# Ionisation coefficients from two multiplication readings

Shine ultraviolet light on one side of a reverse-biased p-i-n photodiode, then on the other. The two current gains determine the two ionisation coefficients at the field in the i-layer. At each **Predict** stop, write down your answer before reading on.

## 1. Premises and conventions

The i-layer extends from $x=0$, at the p-layer, to $x=W$, at the n-layer. Reverse bias makes the field point from n to p, towards $-x$. Electrons therefore drift towards $+x$ and holes towards $-x$.

Let $\alpha$ be the mean number of electron-hole pairs that one electron creates by impact ionisation per unit length of drift, and $\beta$ the same quantity for a hole. The derivation uses these premises:

1. The field is uniform across the i-layer, and ionisation takes place there alone.
2. Both coefficients are positive and depend on the local field alone, so they are constant across $W$.
3. The state is steady, and recombination in the i-layer is neglected.
4. Light is absorbed entirely in the illuminated contact layer. From the p-side it injects electrons at $x=0$; from the n-side it injects holes at $x=W$.
5. Both gains are measured at the same bias. The photocurrent is too weak to alter the field, and light leaves the dark carrier injection unchanged.
6. The diode is below breakdown, so both gains are positive and finite.

At a fixed field the carrier equations are linear. Subtracting the dark current thus removes thermal generation and dark injection. All currents below are photocurrents after this subtraction.

Let $J_n(x)$ and $J_p(x)$ be the magnitudes of the electron and hole current densities. Both conventional currents point towards $-x$, so the magnitudes add to the total $J=J_n+J_p$.

## 2. The carrier balance

**Predict:** which of the two currents grows with $x$, and at what rate?

Across a slice $dx$, electrons create pairs in proportion to $\alpha J_n\,dx$ and holes in proportion to $\beta J_p\,dx$. Each pair adds one electron to the flow towards $+x$ and one hole to the flow towards $-x$. Hence

$$\frac{dJ_n}{dx}=\alpha J_n+\beta J_p,\qquad -\frac{dJ_p}{dx}=\alpha J_n+\beta J_p .$$

The electron current grows with $x$, while the hole current falls. Subtracting the second equation from the first gives $d(J_n+J_p)/dx=0$, so $J$ is constant.

Put $J_p=J-J_n$ and define $\delta=\alpha-\beta$. Then

$$\frac{dJ_n}{dx}-\delta J_n=\beta J .$$

Take $\delta\neq0$ for now. Multiplication by $e^{-\delta x}$ turns the left side into a single derivative:

$$\frac{d}{dx}\left(J_n e^{-\delta x}\right)=\beta J e^{-\delta x}.$$

Integration from $0$ to $W$ gives

$$J_n(W)e^{-\delta W}-J_n(0)=\frac{\beta J}{\delta}\left(1-e^{-\delta W}\right). \tag{1}$$

Both experiments obey equation (1). They differ in their boundary values.

## 3. Light from the p-side

Electrons enter at $x=0$, and the gain is $M_n=J/J_n(0)$.

**Predict:** what is $J_n(W)$?

No photogenerated holes enter at $x=W$, so $J_p(W)=0$ and $J_n(W)=J$. With $J_n(0)=J/M_n$, equation (1) divided by $J$ becomes

$$\frac1{M_n}=e^{-\delta W}-\frac{\beta}{\delta}\left(1-e^{-\delta W}\right).$$

Collect the exponentials and use $\delta+\beta=\alpha$:

$$\frac1{M_n}=\frac{\alpha e^{-\delta W}-\beta}{\delta}. \tag{2}$$

## 4. Light from the n-side

Holes enter at $x=W$, and the gain is $M_p=J/J_p(W)$.

**Predict:** what are the two boundary values of $J_n$ now?

No photogenerated electrons enter at $x=0$, so $J_n(0)=0$. At the other end, $J_n(W)=J-J_p(W)=J(1-1/M_p)$. Equation (1) gives

$$\left(1-\frac1{M_p}\right)e^{-\delta W}=\frac{\beta}{\delta}\left(1-e^{-\delta W}\right).$$

Multiply by $e^{\delta W}$ and solve for $1/M_p$:

$$\frac1{M_p}=1-\frac{\beta}{\delta}\left(e^{\delta W}-1\right)=\frac{\alpha-\beta e^{\delta W}}{\delta}. \tag{3}$$

## 5. Inverting the pair

Equations (2) and (3) contain two unknowns, $\alpha$ and $\beta$.

**Predict:** which combination of the gains isolates $\delta$?

Factor $e^{\delta W}$ out of the numerator in (3):

$$\frac1{M_p}=e^{\delta W}\,\frac{\alpha e^{-\delta W}-\beta}{\delta}=\frac{e^{\delta W}}{M_n}.$$

The ratio of the gains therefore fixes the difference of the coefficients:

$$\frac{M_n}{M_p}=e^{\delta W},\qquad \delta=\alpha-\beta=\frac1W\ln\frac{M_n}{M_p}. \tag{4}$$

One more equation is needed. Replace $\beta$ in (2) by $\alpha-\delta$:

$$1-\frac1{M_n}=\frac{\alpha}{\delta}\left(1-e^{-\delta W}\right).$$

By (4), $e^{-\delta W}=M_p/M_n$. Therefore

$$\frac{M_n-1}{M_n}=\frac{\alpha}{\delta}\,\frac{M_n-M_p}{M_n}
\quad\Longrightarrow\quad
\alpha=\delta\,\frac{M_n-1}{M_n-M_p}.$$

The hole coefficient follows from $\beta=\alpha-\delta$:

$$\beta=\delta\,\frac{(M_n-1)-(M_n-M_p)}{M_n-M_p}=\delta\,\frac{M_p-1}{M_n-M_p}.$$

Inserting $\delta$ from (4) gives the result:

$$\boxed{\alpha=\frac1W\,\frac{M_n-1}{M_n-M_p}\ln\frac{M_n}{M_p},\qquad
\beta=\frac1W\,\frac{M_p-1}{M_n-M_p}\ln\frac{M_n}{M_p}} \tag{5}$$

## 6. Three checks

**Sign.** Suppose $M_p>M_n$. Does a negative logarithm make the coefficients negative?

No. The difference $M_n-M_p$ is then negative too, so their quotient is positive. For gains above 1, both coefficients are positive.

**Ratio.** Dividing the two results removes the width and the logarithm:

$$\frac{\beta}{\alpha}=\frac{M_p-1}{M_n-1}. \tag{6}$$

The carrier with the larger gain has the larger coefficient.

**Equal gains.** **Predict:** what happens to (5) when $M_n$ approaches $M_p=M$?

Write $M_n=M(1+s)$. The common factor becomes

$$\frac{\ln(M_n/M_p)}{M_n-M_p}=\frac{\ln(1+s)}{Ms}\longrightarrow\frac1M\qquad(s\to0),$$

so $\alpha=\beta=(M-1)/(MW)$. The case $\delta=0$, set aside earlier, confirms this directly. The balance is then $dJ_n/dx=\alpha J$. For electron injection it integrates to $J-J/M=\alpha JW$, and hole injection gives the same equation.

## 7. Numerical illustration: a 4H-SiC photodiode

Consider a model 4H-SiC p-i-n diode with $W=$ 1000 nm and a total potential drop of 250 V across the i-layer. The uniform field is 2.50 × 10⁶ V/cm.

The light has a wavelength of 250 nm and a photon energy $hc/\lambda$ of 4.96 eV. This exceeds the 4H-SiC band gap of 3.26 eV (compiled value, Deguchi 2016), so one photon carries enough energy to create a pair.

The currents below are made-up readings with the dark current subtracted. At the low reference bias, ionisation is taken to be absent. The injected primary current is taken to be the same at both biases, so each gain is the high-bias current divided by the reference current.

| Illuminated side | Injected carrier | Reference current (A) | High-bias current (A) | Gain |
|---|---|---|---|---|
| p | electron | 1.0 × 10⁻⁸ | 1.2 × 10⁻⁸ | 1.20 |
| n | hole | 5.0 × 10⁻⁹ | 1.2 × 10⁻⁸ | 2.40 |

**Predict:** which coefficient is larger, and by what factor?

The hole gain is larger, so $\beta>\alpha$. Equation (6) gives $\beta/\alpha=$ 7.

Equation (4) gives the difference:

$$\alpha-\beta=\frac1W\ln\frac{M_n}{M_p},$$

which is −6930 cm$^{-1}$. The two quotients in (5) are

- $(M_n-1)/(M_n-M_p)=$ −0.167,
- $(M_p-1)/(M_n-M_p)=$ −1.17.

Multiplying each by the difference gives

- $\alpha=$ 1160 cm$^{-1}$,
- $\beta=$ 8090 cm$^{-1}$.

Putting these coefficients back into (2) and (3) returns $M_n=$ 1.20 and $M_p=$ 2.40, the gains in the table. The coefficients belong to this model diode and its made-up readings at the stated field.

How would the inferred coefficients change if the hole gain had come out differently? The plot shows both results in (5) against $M_p$, with $M_n=$ 1.20 and $W=$ 1000 nm held fixed. As $M_p$ rises, $\beta$ climbs steeply while $\alpha$ falls slowly, and the two curves cross where the gains are equal.

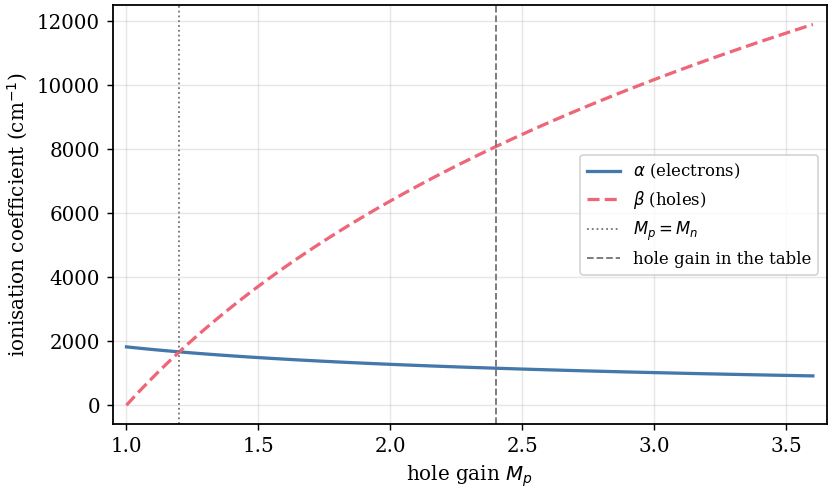

